## Josephson plasma waves and cavity modes of an intrinsic stack

A layered superconductor is modelled by $N+1$ superconducting sheets of zero thickness at $z=ls$, $l=0,\dots,N$, extending over $0\le x\le w$. Junction $n=1,\dots,N$ is the barrier between sheets $n-1$ and $n$, with relative permittivity $\varepsilon_c$ and quasiparticle conductivity $\sigma_c$. The subscripts $ab$ and $c$ mean parallel and normal to the sheets, whatever the crystallographic labels. We use SI units, with $e>0$ and $a=\hbar/2e$. The premises are:

- Nothing depends on $y$. In junction $n$ the magnetic field $B_n$ (along $y$) and the normal electric field $E_n$ are independent of $z$. The fields below and above the stack are $B_0$ and $B_{N+1}$.
- The sheets carry London currents with penetration depth $\lambda_{ab}$. In-plane quasiparticle and displacement currents are omitted.
- The phase $\theta_l$ of a sheet is signed so that $a\nabla\theta-\mathbf A$ is gauge invariant. It obeys $a\,\partial_t\theta_l=-\Phi_l$, with $\Phi_l$ the scalar potential, so charging does not shift the chemical potential of a sheet.
- The parameters do not change with the drive.

### Problem 1. The coupled sine-Gordon equations

The sheet current and the gauge-invariant phase difference are

$$K_l=\frac{s}{\mu_0\lambda_{ab}^2}\,(a\,\partial_x\theta_l-A_x),\qquad \varphi_n=\theta_n-\theta_{n-1}-\frac1a\int_{(n-1)s}^{ns}A_z\,dz ,$$

and the Josephson current density is $J_c\sin\varphi_n$. Find closed equations for the $\varphi_n$ when $B_0=B_{N+1}=0$.

**Solution.** Differentiating $\varphi_n$ and using $E_z=-\partial_z\Phi-\partial_tA_z$ and $B_y=\partial_zA_x-\partial_xA_z$ gives

$$a\,\partial_t\varphi_n=sE_n,\qquad a\,\partial_x\varphi_n=sB_n+\frac{\mu_0\lambda_{ab}^2}{s}(K_n-K_{n-1}).$$

The $x$ component of Ampère's law, integrated across sheet $l$, is $\mu_0K_l=B_l-B_{l+1}$. With $\ell=\lambda_{ab}/s$,

$$\frac as\,\partial_x\varphi_n=B_n-\ell^2(B_{n+1}-2B_n+B_{n-1}).\tag{1}$$

Each inner sheet, $l=1,\dots,N-1$, is shared by junctions $l$ and $l+1$, and its current couples them inductively. The $z$ component of the Ampère–Maxwell law is

$$\partial_xB_n=\mu_0\left(J_c\sin\varphi_n+\sigma_cE_n+\varepsilon_0\varepsilon_c\,\partial_tE_n\right).$$

Eliminating $E_n$ and writing time derivatives as dots, we obtain

$$\frac{s\lambda_c^2}{a}\,\partial_xB_n=\sin\varphi_n+\frac{\ddot\varphi_n+\Gamma\dot\varphi_n}{\omega_p^2},\tag{2}$$

where

$$\lambda_c^2=\frac{a}{\mu_0sJ_c},\qquad \omega_p^2=\frac{sJ_c}{\varepsilon_0\varepsilon_ca}=\frac{c^2}{\varepsilon_c\lambda_c^2},\qquad \Gamma=\frac{\sigma_c}{\varepsilon_0\varepsilon_c}.$$

Now differentiate (1) with respect to $x$ and insert (2):

$$\lambda_c^2\,\partial_x^2\varphi_n=\sum_{n'=1}^N M_{nn'}\left[\sin\varphi_{n'}+\frac{\ddot\varphi_{n'}+\Gamma\dot\varphi_{n'}}{\omega_p^2}\right].\tag{3}$$

The $N\times N$ matrix $M$ is tridiagonal, with $1+2\ell^2$ on the diagonal and $-\ell^2$ next to it.

### Problem 2. The plasma dispersion

Find the undamped waves of small amplitude, $|\varphi_n|\ll1$, about the state $\varphi_n=0$.

**Solution.** The identity $\sin(n+1)q+\sin(n-1)q=2\cos q\,\sin nq$ shows that $\sin nq$ is an eigenvector of $M$, provided it vanishes at $n=0$ and $n=N+1$. The wave numbers and eigenvalues are therefore

$$q_m=\frac{\pi m}{N+1},\qquad \Lambda_m=1+2\ell^2(1-\cos q_m),\qquad m=1,\dots,N.\tag{4}$$

These $N$ vectors are orthogonal, each with squared norm $(N+1)/2$, and form a basis. Put $\varphi_n\propto\sin(nq_m)\,e^{i(kx-\omega t)}$ into (3), with $\sin\varphi_n\to\varphi_n$ and $\Gamma=0$. Then $-\lambda_c^2k^2=\Lambda_m(1-\omega^2/\omega_p^2)$, or

$$\boxed{\;\omega^2=\omega_p^2\left[1+\frac{\lambda_c^2k^2}{1+(2\lambda_{ab}^2/s^2)(1-\cos q_m)}\right],\qquad \omega_p=\frac{c}{\lambda_c\sqrt{\varepsilon_c}}\;}\tag{5}$$

All $N$ branches start from $\omega_p$ at $k=0$. At large $k$, branch $m$ approaches the velocity $c/\sqrt{\varepsilon_c\Lambda_m}$. The fastest is $m=1$, in which all junctions oscillate in phase, because $\sin nq_1>0$ throughout the stack. An unbounded stack admits the uniform wave $q=0$, for which $\omega^2=\omega_p^2+c^2k^2/\varepsilon_c$.

### Problem 3. Cavity modes

Assume that the side faces do not radiate, in the sense that $B_n=0$ at $x=0$ and $x=w$. Find the eigenfrequencies, and conditions under which the in-phase mode with one half wave across the width has the frequency $c/(2w\sqrt{\varepsilon_c})$.

**Solution.** By (1), $\partial_x\varphi_n=0$ at both faces. Hence $\varphi_n\propto\cos(k_jx)\sin(nq_m)$ with $k_j=\pi j/w$, $j=0,1,2,\dots$ For $f_{jm}=\omega_{jm}/2\pi$, equation (5) gives

$$f_{jm}^2=f_p^2+\frac{j^2f_w^2}{\Lambda_m},\qquad f_p=\frac{\omega_p}{2\pi},\qquad f_w=\frac{c}{2w\sqrt{\varepsilon_c}}.\tag{6}$$

Since $f_p/f_w=w/\pi\lambda_c$, the mode in question obeys

$$\frac{f_{11}^2}{f_w^2}=\left(\frac{w}{\pi\lambda_c}\right)^2+\frac1{\Lambda_1},\qquad \Lambda_1-1=4\ell^2\sin^2\frac{q_1}{2}\le\left[\frac{\pi\lambda_{ab}}{(N+1)s}\right]^2 .$$

Thus $f_{11}\to f_w$ for a stack that is narrow, $w\ll\pi\lambda_c$, and tall, $(N+1)s\gg\pi\lambda_{ab}$. The plasma gap raises the frequency above $f_w$, and the inductive coupling lowers it.

### Problem 4. Microwave absorption

A weak microwave field $B_ee^{-i\omega t}$ along $y$ is prescribed on all four faces. Find the susceptibility $\chi=\langle B\rangle/B_e-1$, where the average runs over $x$ and $n$, and identify the absorption lines.

**Solution.** Write the field amplitude as $B_e+\beta_n(x)$, so that $\beta$ vanishes on the faces. The linearized right side of (2) is $D\varphi_n$, with $D=1-(\omega^2+i\Gamma\omega)/\omega_p^2$. Differentiating (2) and using (1) gives

$$\lambda_c^2\,\partial_x^2\beta_n=D\left[(M\beta)_n+B_e\right].$$

Expand the uniform source in the modes. The geometric series gives $\sum_n\sin nq_m=\cot(q_m/2)$ for odd $m$ and zero for even $m$, so

$$1=\sum_{m\ \mathrm{odd}}u_m\sin nq_m,\qquad u_m=\frac{2\cot(q_m/2)}{N+1}.\tag{7}$$

Across the width, $1=\sum_{j\ \mathrm{odd}}(4/\pi j)\sin k_jx$. The coefficient of $\sin(k_jx)\sin(nq_m)$ in $\beta$ is then

$$\beta_{jm}=-B_e\,\frac{4u_m}{\pi j}\,\frac{D}{\lambda_c^2k_j^2+D\Lambda_m}.$$

Averaging this mode supplies the factor $(2/\pi j)\cot(q_m/2)/N$. Also, by (5), $\lambda_c^2k_j^2+D\Lambda_m=\Lambda_m(\omega_{jm}^2-\omega^2-i\Gamma\omega)/\omega_p^2$. Therefore

$$\chi=-\sum_{j,m\ \mathrm{odd}}S_{jm}\,\frac{\omega_p^2-\omega^2-i\Gamma\omega}{\omega_{jm}^2-\omega^2-i\Gamma\omega},\qquad S_{jm}=\frac{16\cot^2(q_m/2)}{\pi^2j^2N(N+1)\Lambda_m}.\tag{8}$$

By Poynting's theorem the mean power absorbed per unit volume is

$$P=\frac{\omega B_e^2}{2\mu_0}\,\mathrm{Im}\,\chi=\frac{B_e^2}{2\mu_0}\sum_{j,m\ \mathrm{odd}}\frac{S_{jm}\,(\omega_{jm}^2-\omega_p^2)\,\Gamma}{(\omega_{jm}^2/\omega-\omega)^2+\Gamma^2}.$$

Each term peaks at $\omega=\omega_{jm}$. Its half-maximum points solve $\omega_{jm}^2/\omega-\omega=\pm\Gamma$ and lie $\Gamma$ apart. Modes with even $j$ or even $m$, including the $j=0$ oscillation at $\omega_p$, are not excited by this drive.

### Problem 5. Resonance with the Josephson oscillation

Remove the microwave field and apply a dc voltage $V$. Assume that all junctions share one running phase, $\varphi_n=\omega_Jt+\psi_n$, with $\psi_n$ oscillating and $|\psi_n|\ll1$. The bias current is fed uniformly and cancels the dc quasiparticle current in (2); its static magnetic field is omitted. Let the critical current density be $J_c[1+\eta\cos(\pi x/w)]$ with $0<\eta<1$. To first order in $J_c$, find the voltage at which the in-phase mode resonates.

**Solution.** The time average of $a\dot\varphi_n=sE_n$, summed over the junctions, gives $V=Na\omega_J$. The Josephson frequency is thus $f=\omega_J/2\pi=(2e/h)(V/N)$.

In $\sin\varphi_n\simeq\sin\omega_Jt+\psi_n\cos\omega_Jt$, the second term contributes a current of second order in $J_c$, since $\psi_n$ is itself of first order. The Josephson current therefore acts as a drive and supplies no restoring force at this order. Its $x$-independent part produces a uniform oscillation of amplitude

$$\psi_{\mathrm u}=\frac{\omega_p^2}{\omega_J\sqrt{\omega_J^2+\Gamma^2}}.$$

The modulated part produces $\sum_mA_m(t)\sin(nq_m)\cos(\pi x/w)$. Equations (3) and (7) give, for odd $m$,

$$\ddot A_m+\Gamma\dot A_m+\Omega_m^2A_m=-\eta\,u_m\omega_p^2\sin\omega_Jt,\qquad \Omega_m=\frac{\pi\lambda_c\omega_p}{w\sqrt{\Lambda_m}}=\frac{2\pi f_w}{\sqrt{\Lambda_m}}.$$

The steady amplitude is

$$\hat A_m=\frac{\eta\,u_m\omega_p^2}{\sqrt{(\Omega_m^2-\omega_J^2)^2+\Gamma^2\omega_J^2}}.$$

The dissipation in the mode, proportional to $\Gamma\omega_J^2\hat A_m^2$, peaks at $\omega_J=\Omega_m$. For $m=1$,

$$\boxed{\;f=\frac{2e}{h}\,\frac{V}{N}=\frac{c}{2w\sqrt{\varepsilon_c\Lambda_1}}\;\longrightarrow\;\frac{c}{2w\sqrt{\varepsilon_c}}\quad\text{for }(N+1)s\gg\pi\lambda_{ab}\;}\tag{9}$$

The limit is the resonance of the uniform wave. In contrast to (6), equation (9) contains no plasma gap. The premise $|\psi_n|\ll1$ requires $\psi_{\mathrm u}\ll1$ and, at resonance, $\hat A_1=\eta u_1\omega_p^2/(\Gamma\Omega_1)\ll1$.

### Problem 6. A model for microwave resonance in κ-(BEDT-TTF)₂Cu(NCS)₂

Represent a mesa of κ-(BEDT-TTF)₂Cu(NCS)₂ by a model stack with the assumed parameters $s$ = 1.5 nm, $\lambda_{ab}$ = 0.5 µm, $\lambda_c$ = 200 µm, $\varepsilon_c$ = 25, $\Gamma$ = 10 ns⁻¹ and $\eta$ = 0.01. The results belong to this model and are not measured properties of the compound. The width is $w$ = 150 µm.

(a) Taking $J_c$ uniform, find the absorption lines $(j,m)=(1,1)$ and $(1,3)$ at zero voltage for $N$ = 100, 1000 and 10000.

(b) With the modulation $\eta$, find the resonant voltage of the tallest stack and check the amplitudes.

**Solution.** (a) The definitions in Problem 1 and equation (6) give $J_c$ = 436 A/cm², $f_p$ = 47.7 GHz and $f_w$ = 199.9 GHz. Each line has the full width $\Gamma/2\pi$ = 1.59 GHz. The width of the mesa enters through $w/\pi\lambda_c$ = 0.239, and its height is to be compared with $\pi\lambda_{ab}$ = 1.57 µm. Equations (4), (6) and (8) give:

| $N$ | $Ns$ (µm) | $\Lambda_1$ | $f_{11}$ (GHz) | $f_{13}$ (GHz) | $S_{11}$ |
|---|---|---|---|---|---|
| 100 | 0.150 | 108.5 | 51.4 | 48.1 | 0.00612 |
| 1000 | 1.50 | 2.094 | 146.1 | 77.2 | 0.314 |
| 10000 | 15 | 1.011 | 204.4 | 196.6 | 0.650 |

In the thinnest stack the inductive coupling holds $f_{11}$ within a tenth of $f_p$, and $f_w$ exceeds $f_{11}$ by a factor of 3.89. In the tallest stack the plasma gap outweighs the inductive correction, and $f_{11}$ lies 2.3% above $f_w$. Its two lines are 7.9 GHz apart, more than the line width.

(b) For $N$ = 10000, equation (9) gives $f$ = 198.8 GHz, which is 0.54% below the uniform-wave value $f_w$. The voltage per junction is $hf/2e$ = 0.411 mV, and the total is $V$ = 4.11 V. The amplitudes are $\psi_{\mathrm u}$ = 0.058 and $\hat A_1$ = 0.092. Both are below a tenth, consistent with the expansion in Problem 5.

The same in-phase standing wave of the model thus absorbs microwaves at 204.4 GHz in the zero-voltage state and resonates at 198.8 GHz in the running state. The squares of these two frequencies differ by $f_p^2$.

The zero-voltage absorption lines $f_{11}$ and $f_{13}$ are compared with the running-state resonance $f$ of (9) as functions of $N$, with $w$ = 150 µm and the other model parameters held fixed. Both lines start near $f_p$ in thin stacks and approach a common value slightly above $f_w$ for $Ns\gg\pi\lambda_{ab}$, whereas $f$ contains no plasma gap and approaches $f_w$ from below. The curve for $f$ describes a resonance only where it lies well above $f_p$, since $\psi_{\mathrm u}\simeq(f_p/f)^2$ must be small.

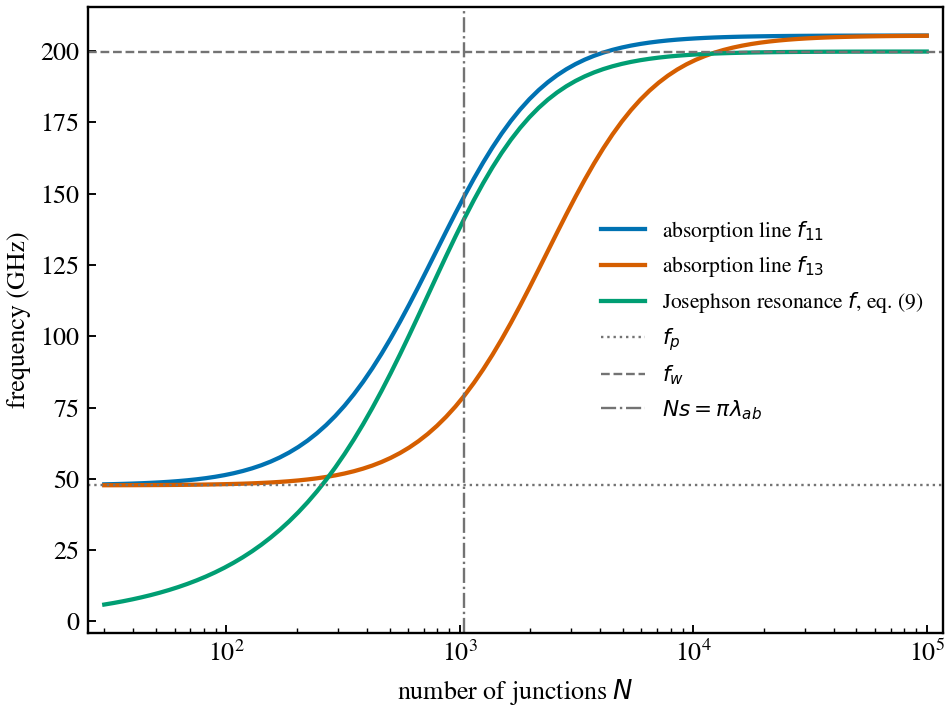

